# Quadrupole moments from dimer energies: margin comments

**Premises.** Take rigid, neutral, centrosymmetric molecules whose charges do not overlap, and keep the leading multipole term. A sixfold axis $\mathbf u$ makes a ring's quadrupole axial, like a linear molecule's, with $\Theta=\sum_i q_i[3(\mathbf u\cdot\mathbf r_i)^2-r_i^2]/2$. Let $c_{A,B}$ and $s_{A,B}$ be the cosines and sines of the angles $\theta_{A,B}$ between the axes and the centre-to-centre vector $\mathbf R$, and $\phi$ the dihedral angle.

**The omitted derivation.** Each quadrupole applies $\tfrac12\Theta(\mathbf u\cdot\nabla)^2$ to $1/(4\pi\varepsilon_0R)$. Differentiating and inserting $\mathbf u_A\cdot\mathbf u_B=c_Ac_B+s_As_B\cos\phi$ gives

$$U_{QQ}=Kf,\qquad K=\frac{\Theta_A\Theta_B}{4\pi\varepsilon_0R^5},$$

$$f=\tfrac34\left[1-5c_A^2-5c_B^2+17c_A^2c_B^2+2s_A^2s_B^2\cos^2\phi-16s_Ac_As_Bc_B\cos\phi\right].$$

**Finding every stationary geometry.** The bracket equals $1-5c_A^2-5c_B^2-15c_A^2c_B^2+2w^2$, with $w=4c_Ac_B-s_As_B\cos\phi$. If the axes and $\mathbf R$ are not coplanar, $\partial_\phi f=0$ forces $w=0$; the other derivatives then force $c_A=c_B=0$, the crossed geometry.

Otherwise set $\phi=0$ with signed angles, $\Sigma=\theta_A+\theta_B$, $\Delta=\theta_A-\theta_B$, $p=\cos\Sigma$ and $q=\cos\Delta$:

$$f=\tfrac3{16}(35p^2+10pq+3q^2-16).$$

Mirror symmetry cancels out-of-plane derivatives, leaving $(7p+q)\sin\Sigma=(5p+3q)\sin\Delta=0$.

| Axes | Rings | $\pm(p,q)$ | $f$ |
|---|---|---|---|
| linear | face to face | $(1,1)$ | $6$ |
| parallel | in one plane | $(-1,1)$ | $9/4$ |
| crossed | edge to edge, perpendicular | not coplanar | $3/4$ |
| slipped | displaced stack | $(-1/7,1)$ | $-18/7$ |
| T | edge to face | $(0,0)$ | $-3$ |

**The slipped "minimum" is a saddle.** Parallel axes give $f=6P_4(\cos\theta)$, with $P_4$ the Legendre polynomial, lowest at $\cos^2\theta=3/7$, or 49.1°. There, however, $\partial_\Delta^2f=-6/7$.

Which way does $f$ fall from the slipped geometry? The plot shows $f$ at $\phi=0$ against the mean angle $\theta=\Sigma/2$, for three fixed angles $\Delta$ between the axes. Parallel axes get no lower than $-18/7$, at 49.1°, but as the axes turn apart the bottom of the valley sinks below that level, reaching $-3$ at the T geometry, where $\Sigma=\Delta=\pi/2$.

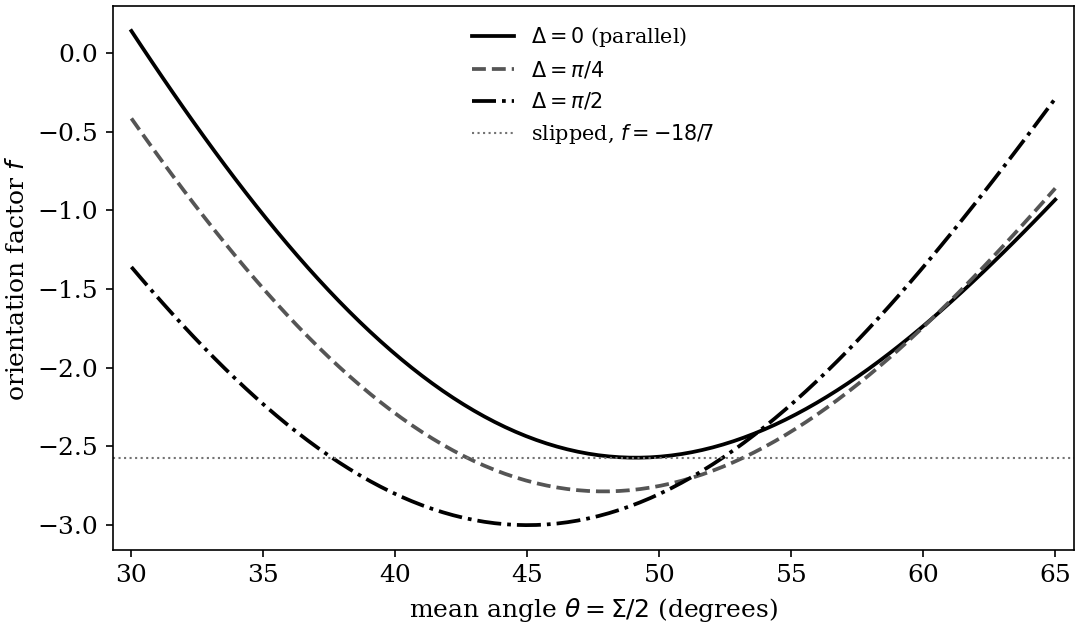

**The data.** These rounded energies, made for the exercise, represent model benzene (A) and hexafluorobenzene (B). Each has an independent standard error $\sigma$ = 0.01 meV. Their common separation is 12.00 Å, with an independent standard error $\sigma_R$ = 0.05 Å. Find the moments.

| Pair | $U_{\rm lin}$ (meV) | $U_{\rm T}$ (meV) |
|---|---|---|
| AA | 0.79 | −0.92 |
| AB | −1.63 | 0.22 |

**The inversion.** Assume $U=Kf-D$, with an unknown orientation-independent attraction $D$ for each pair. Then

$$K=\frac{U_{\rm lin}-U_{\rm T}}9,\qquad D=-\frac{U_{\rm lin}+2U_{\rm T}}3.$$

Thus $K_{AA}$ = 0.1900 meV, $K_{AB}$ = -0.2056 meV, $D_{AA}$ = 0.350 meV and $D_{AB}$ = 0.397 meV. From

$$\Theta_A^2=4\pi\varepsilon_0R^5K_{AA},\qquad \rho=\frac{\Theta_B}{\Theta_A}=\frac{K_{AB}}{K_{AA}},$$

the model's moments are $|\Theta_A|$ = 2.90 × 10⁻³⁹ C m² and $|\Theta_B|$ = 3.14 × 10⁻³⁹ C m², with opposite signs. Reversing both signs changes no energy, so these data cannot say which is negative. At fixed $R$, AA is lowest in the T geometry and AB, having $K<0$, face to face.

**How errors carry through.** Adding variances gives $\sigma_K=\sqrt2\,\sigma/9$ = 0.0016 meV and $\sigma_D=\sqrt5\,\sigma/3$ = 0.007 meV. To first order,

$$\frac{\delta\Theta_A}{\Theta_A}=\frac{\delta K_{AA}}{2K_{AA}}+\frac{5\,\delta R}{2R},\qquad 
\frac{\delta\Theta_B}{\Theta_B}=\frac{\delta K_{AB}}{K_{AB}}-\frac{\delta K_{AA}}{2K_{AA}}+\frac{5\,\delta R}{2R}.$$

The independent terms add in quadrature to 1.1% for $\Theta_A$ and 1.4% for $\Theta_B$; the distance term, 1.0%, is the largest in both. It cancels in the ratio:

$$\sigma_\rho=|\rho|\,\sigma_K\sqrt{K_{AA}^{-2}+K_{AB}^{-2}},$$

so $\rho$ = -1.082 ± 0.012. Angular errors contribute nothing at first order, because both geometries are stationary: tilting both face-to-face rings together by $\theta$ radians gives $f=6-30\theta^2+O(\theta^4)$.